\section*{Quantum inversion capacitance in the triangular well}

\subsection*{Conventions and premises}

I want the differential capacitance of an electron inversion layer whose electrons sit in the lowest subband of a triangular well. The substrate is p-type, the interface with the insulator lies at $z=0$, and $z$ grows into the semiconductor. I write $q>0$ for the elementary charge. Densities $N_{\rm inv}$ and $N_{\rm dep}$ are numbers per area of inversion electrons and of ionised acceptors, and all capacitances are per area. Energies are counted from the conduction-band edge at the interface, $E_c(0)=0$.

My premises are these.
\begin{enumerate}
\item The insulator is an infinitely high barrier. In the semiconductor the electrons have one effective mass $m_z$ normal to the interface, and the permittivity is a constant $\varepsilon_s$.
\item The potential energy is electrostatic and comes from the inversion and acceptor charges. Image, exchange and correlation terms are left out of the model.
\item The acceptor charge lies deeper than the electrons, so that its field is uniform across the electron layer. The field vanishes in the deep bulk.
\item The field that acts on the electrons is replaced by one constant, its average over the electron density.
\item One subband is occupied. Its density of states per area and energy, $D$, is constant and includes spin and valley degeneracy.
\item The electrons are degenerate and in equilibrium with a contact that supplies them.
\item $N_{\rm dep}$ is held fixed while $N_{\rm inv}$ is varied.
\end{enumerate}

\subsection*{What the inversion capacitance means}

Let $\mu$ be the Fermi level of the layer, counted from $E_c(0)$. I define
\begin{equation}
\frac{1}{C_{\rm inv}}=\frac{1}{q^2}\left(\frac{\partial \mu}{\partial N_{\rm inv}}\right)_{N_{\rm dep}} .
\label{eq:def}
\end{equation}
To see that this is the quantity which enters a C-V measurement, I take a metal gate whose Fermi level is at a fixed distance from its own electrostatic energy. The voltage $V_g$ between the gate and the contact of the layer is the difference of their Fermi levels divided by $q$. On the way from the gate to the layer this difference consists of a constant, the drop across the insulator, and $\mu/q$:
\begin{equation}
V_g={\rm const}+\frac{q\,(N_{\rm inv}+N_{\rm dep})}{C_{\rm ox}}+\frac{\mu}{q} .
\label{eq:gate}
\end{equation}
Here $C_{\rm ox}$ is the insulator capacitance, and any fixed insulator charge is part of the constant. With $N_{\rm dep}$ fixed, the gate receives the charge $q\,dN_{\rm inv}$ when the layer receives $-q\,dN_{\rm inv}$. Differentiating (\ref{eq:gate}) with respect to $qN_{\rm inv}$ gives
\begin{equation}
\frac{1}{C_g}=\frac{dV_g}{d(qN_{\rm inv})}=\frac{1}{C_{\rm ox}}+\frac{1}{C_{\rm inv}} .
\label{eq:series}
\end{equation}
So $C_{\rm inv}$ is in series with the insulator, and my task is to find $\mu(N_{\rm inv})$.

\subsection*{The average field}

Let $n(z)$ be the electron density per volume, with $\int_0^\infty n\,dz=N_{\rm inv}$. I define the number of electrons per area that lie deeper than $z$,
\begin{equation}
M(z)=\int_z^\infty n(z')\,dz',\qquad M'(z)=-n(z),
\label{eq:M}
\end{equation}
so that $M(0)=N_{\rm inv}$ and $M(\infty)=0$. The electric field points along $+z$, and I call its magnitude $F(z)$. Gauss's law, applied between $z$ and the field-free bulk, counts the negative charge beyond $z$:
\begin{equation}
F(z)=\frac{q}{\varepsilon_s}\left[N_{\rm dep}+M(z)\right].
\label{eq:gauss}
\end{equation}
I average this over the electrons. The first term is constant, and the second is a total derivative by (\ref{eq:M}):
\begin{equation}
\frac{1}{N_{\rm inv}}\int_0^\infty n\,M\,dz
=-\frac{1}{N_{\rm inv}}\int_0^\infty M'M\,dz
=\frac{M(0)^2-M(\infty)^2}{2N_{\rm inv}}=\frac{N_{\rm inv}}{2}.
\label{eq:half}
\end{equation}
The constant field of premise 4 is therefore
\begin{equation}
F=\frac{q}{\varepsilon_s}\left(N_{\rm dep}+\frac{N_{\rm inv}}{2}\right),
\qquad
\left(\frac{\partial F}{\partial N_{\rm inv}}\right)_{N_{\rm dep}}=\frac{q}{2\varepsilon_s}.
\label{eq:F}
\end{equation}
The factor $1/2$ does not depend on the shape of $n(z)$, because (\ref{eq:half}) used nothing but the end values of $M$.

\subsection*{The subband bottom}

An electron has charge $-q$, so its potential energy in this field is $+qFz$. The motion normal to the interface obeys
\begin{equation}
-\frac{\hbar^2}{2m_z}\,\psi''(z)+qFz\,\psi(z)=E\,\psi(z),\qquad \psi(0)=0,\quad \psi(\infty)=0.
\label{eq:schr}
\end{equation}
I introduce a length $\ell$ and a shifted, scaled coordinate $s$:
\begin{equation}
\ell=\left(\frac{\hbar^2}{2m_z\,qF}\right)^{1/3},\qquad s=\frac{z}{\ell}-\frac{E}{qF\ell}.
\label{eq:scale}
\end{equation}
By the choice of $\ell$, $\hbar^2/(2m_z\ell^2)=qF\ell$. Dividing (\ref{eq:schr}) by this energy leaves
\begin{equation}
\frac{d^2\psi}{ds^2}=s\,\psi .
\label{eq:airy}
\end{equation}
The solution that decays for large $s$ is the Airy function ${\rm Ai}(s)$. The condition at $z=0$ becomes ${\rm Ai}(-E/qF\ell)=0$. Let $-a$ be the zero of ${\rm Ai}$ nearest to the origin, with $a=$ 2.3381. The lowest level is then
\begin{equation}
E_0=a\,qF\ell=a\left(\frac{\hbar^2}{2m_z}\right)^{1/3}(qF)^{2/3}.
\label{eq:E0}
\end{equation}
At fixed $m_z$ this gives at once
\begin{equation}
\frac{dE_0}{dF}=\frac{2E_0}{3F}.
\label{eq:dE}
\end{equation}

\subsection*{The mean distance from the interface}

I write $\bar z$ for the mean of $z$ in the state $\psi\propto{\rm Ai}(z/\ell-a)$. I need two integrals over $s$ from $-a$ to $\infty$. With $A={\rm Ai}(s)$ and $A''=sA$, differentiation confirms the two antiderivatives
\begin{equation}
\frac{d}{ds}\left(sA^2-A'^2\right)=A^2+2sAA'-2A'(sA)=A^2 ,
\label{eq:int0}
\end{equation}
\begin{equation}
\frac{d}{ds}\,\frac{AA'-sA'^2+s^2A^2}{3}
=\frac{sA^2-2s^2AA'+2sA^2+2s^2AA'}{3}=sA^2 .
\label{eq:int1}
\end{equation}
In the second line the two terms $A'^2$, one from $AA'$ and one from $-sA'^2$, have cancelled. At the upper limit $A$ and $A'$ decay faster than any power of $s$, so nothing remains there. At the lower limit $A=0$ and $s=-a$. Hence
\begin{equation}
\int_{-a}^{\infty}A^2\,ds=A'(-a)^2,\qquad
\int_{-a}^{\infty}sA^2\,ds=-\frac{a}{3}\,A'(-a)^2 .
\label{eq:vals}
\end{equation}
The mean of $s$ is $-a/3$. Since $z=\ell(s+a)$,
\begin{equation}
\bar z=\frac{2}{3}\,a\,\ell=\frac{2E_0}{3qF}.
\label{eq:zbar}
\end{equation}
Comparing with (\ref{eq:dE}), I find
\begin{equation}
\frac{dE_0}{dF}=q\bar z ,
\label{eq:hf}
\end{equation}
which is the Hellmann--Feynman theorem for the potential energy $qFz$. The two routes to the derivative agree.

\subsection*{Filling the subband}

For a circular in-plane dispersion $\hbar^2k^2/2m_t$, with spin degeneracy $g_s$ and valley degeneracy $g_v$, the states per area inside a circle of radius $k$ number $g_sg_vk^2/4\pi$. Replacing $k^2$ by the kinetic energy and differentiating with respect to it gives the constant
\begin{equation}
D=\frac{g_sg_v\,m_t}{2\pi\hbar^2}.
\label{eq:D}
\end{equation}
At temperature $T$ the occupied states add up to
\begin{equation}
N_{\rm inv}=D\int_{E_0}^{\infty}\frac{dE}{1+e^{(E-\mu)/k_BT}}
=D\,k_BT\,\ln\!\left(1+e^{(\mu-E_0)/k_BT}\right).
\label{eq:N}
\end{equation}
I solve for the Fermi level,
\begin{equation}
\mu=E_0+k_BT\,\ln\!\left(e^{N_{\rm inv}/Dk_BT}-1\right),
\label{eq:mu}
\end{equation}
and differentiate the second term with respect to $N_{\rm inv}$:
\begin{equation}
\frac{\partial(\mu-E_0)}{\partial N_{\rm inv}}
=\frac{1}{D}\,\frac{1}{1-e^{-N_{\rm inv}/Dk_BT}}
\;\longrightarrow\;\frac{1}{D}
\qquad\left(\frac{N_{\rm inv}}{Dk_BT}\to\infty\right).
\label{eq:deg}
\end{equation}
The limit is the degenerate case of premise 6, in which $\mu=E_0+N_{\rm inv}/D$. Equation (\ref{eq:deg}) also tells me how to judge a finite temperature: the factor behind $1/D$ is the whole thermal correction within the one-subband model.

\subsection*{Putting the pieces together}

The Fermi level moves with $N_{\rm inv}$ for two reasons. The subband fills, and its bottom rises because the added electrons steepen the well. By the chain rule, with (\ref{eq:hf}) and (\ref{eq:F}), the second contribution is
\begin{equation}
\left(\frac{\partial E_0}{\partial N_{\rm inv}}\right)_{N_{\rm dep}}
=\frac{dE_0}{dF}\left(\frac{\partial F}{\partial N_{\rm inv}}\right)_{N_{\rm dep}}
=q\bar z\,\frac{q}{2\varepsilon_s}=\frac{q^2\bar z}{2\varepsilon_s}.
\label{eq:shift}
\end{equation}
I add $1/D$ and insert the sum into (\ref{eq:def}):
\begin{equation}
\boxed{\;\frac{1}{C_{\rm inv}}=\frac{1}{q^2D}+\frac{\bar z}{2\varepsilon_s}\;}
\label{eq:result}
\end{equation}
This holds under premises 1 to 7. The first term is the inverse quantum capacitance of the subband. The second is the inverse capacitance of a semiconductor slab of thickness $\bar z/2$. It carries half the mean distance because the average field responds to added electrons with the factor $1/2$ of (\ref{eq:F}).

Three consequences are worth having at hand. First, multiplying (\ref{eq:result}) by $\varepsilon_s$ turns the capacitance into an equivalent semiconductor thickness,
\begin{equation}
t_{\rm inv}=\frac{\varepsilon_s}{C_{\rm inv}}=\frac{\varepsilon_s}{q^2D}+\frac{\bar z}{2}.
\label{eq:t}
\end{equation}
Second, (\ref{eq:zbar}) and (\ref{eq:scale}) give $\bar z\propto F^{-1/3}$, so that
\begin{equation}
\frac{1}{\bar z}\left(\frac{\partial\bar z}{\partial N_{\rm inv}}\right)_{N_{\rm dep}}
=-\frac{1}{6\left(N_{\rm dep}+N_{\rm inv}/2\right)} .
\label{eq:trend}
\end{equation}
The mean distance shrinks as the layer fills. Since $D$ is constant, $C_{\rm inv}$ grows with $N_{\rm inv}$.

Third, I can see what premise 7 does. If the acceptor charge followed with a rate $\nu=dN_{\rm dep}/dN_{\rm inv}$, the field would change by $(q/\varepsilon_s)(1/2+\nu)$ per added electron and area, and I would have
\begin{equation}
\frac{1}{q^2}\frac{d\mu}{dN_{\rm inv}}=\frac{1}{q^2D}+\frac{\bar z}{\varepsilon_s}\left(\frac12+\nu\right).
\label{eq:nu}
\end{equation}
Setting $\nu=0$ restores (\ref{eq:result}).

\subsection*{Illustration: a Si (100) inversion layer}

I take $T=$ 4 K and $N_{\rm inv}=$ 10¹² cm$^{-2}$. For the permittivity I use the static dielectric constant of silicon, 11.7, a compiled value for 300 K (Ioffe Institute), and assume that it also applies at the temperature of the layer. The other parameters belong to a model of the layer and are assumed. The acceptor density is $N_{\rm dep}=$ 10¹¹ cm$^{-2}$. Two valleys have the normal mass $m_z=$ 0.92 $m_e$ and the in-plane mass $m_t=$ 0.19 $m_e$. Four further valleys have the normal mass $m_t$. The spin degeneracy is 2, so the lowest subband has $g_sg_v=4$.

The chain of results is as follows.
\begin{itemize}
\item Equation (\ref{eq:F}) gives a field of 9.28 mV/nm.
\item Equation (\ref{eq:scale}) gives $\ell=$ 1.65 nm.
\item Equation (\ref{eq:E0}) gives $E_0=$ 35.7 meV, and (\ref{eq:zbar}) gives $\bar z=$ 2.57 nm.
\item Equation (\ref{eq:D}) gives $D=$ 1.59 eV$^{-1}$\,nm$^{-2}$, so the subband is filled to $N_{\rm inv}/D=$ 6.30 meV above its bottom.
\end{itemize}

Before I use (\ref{eq:result}), I check the two premises on occupation. In the same field, the next level of the two valleys follows from the second zero of ${\rm Ai}$ and lies at 62.5 meV. The lowest level of the four other valleys follows from (\ref{eq:E0}) with $m_t$ in place of $m_z$ and lies at 60.4 meV. The Fermi level, at 42.0 meV, is below both. Its distance to the lower of the two is 53.4 $k_BT$, so the Fermi factor at that subband bottom is smaller than 6.3 × 10⁻²⁴. One subband is occupied. For the degeneracy, $N_{\rm inv}/Dk_BT=$ 18.3, and by (\ref{eq:deg}) the thermal correction raises the first term of (\ref{eq:result}) by a relative amount of 1.2 × 10⁻⁸.

The two series capacitances are
\begin{equation}
q^2D \quad\hbox{and}\quad \frac{2\varepsilon_s}{\bar z},
\label{eq:two}
\end{equation}
with the values 25.4 and 8.07 $\mu$F/cm$^2$. The smaller one, from the mean distance, contributes 75.9 percent of $1/C_{\rm inv}$. Together they give the inversion capacitance of the model layer, $C_{\rm inv}=$ 6.13 $\mu$F/cm$^2$, which corresponds to an equivalent semiconductor thickness $t_{\rm inv}=$ 1.69 nm.

The shrinking of the mean distance in (\ref{eq:trend}) makes $C_{\rm inv}$ grow as the layer fills, and I plot this growth together with the two series capacitances (\ref{eq:two}), holding $N_{\rm dep}=$ 10¹¹ cm$^{-2}$, the masses and the permittivity fixed at the values above. The quantum capacitance $q^2D$ stays constant while $2\varepsilon_s/\bar z$ rises with $N_{\rm inv}$. Their series combination $C_{\rm inv}$ rises too, more slowly, and lies below both.

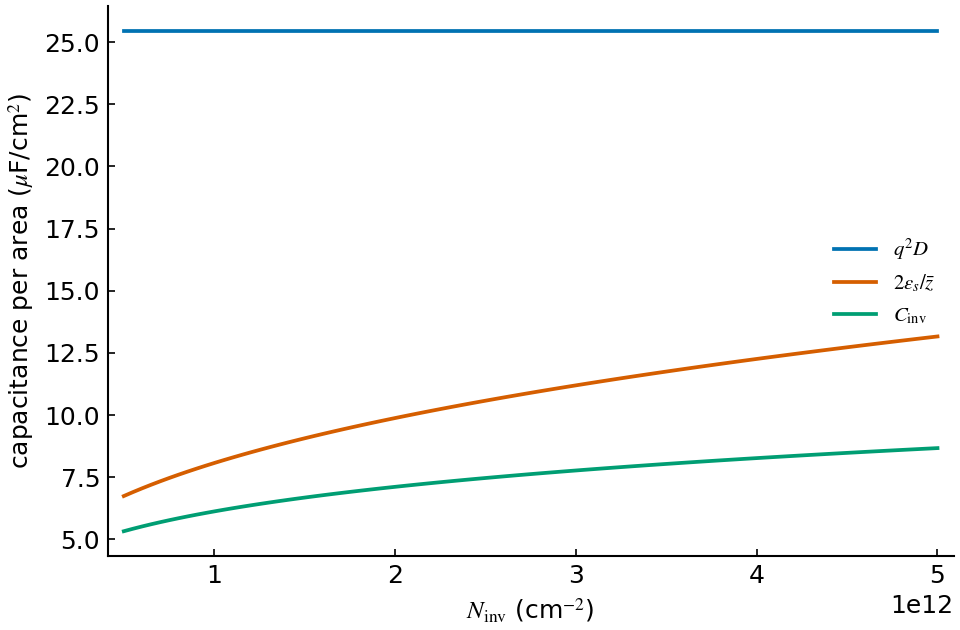

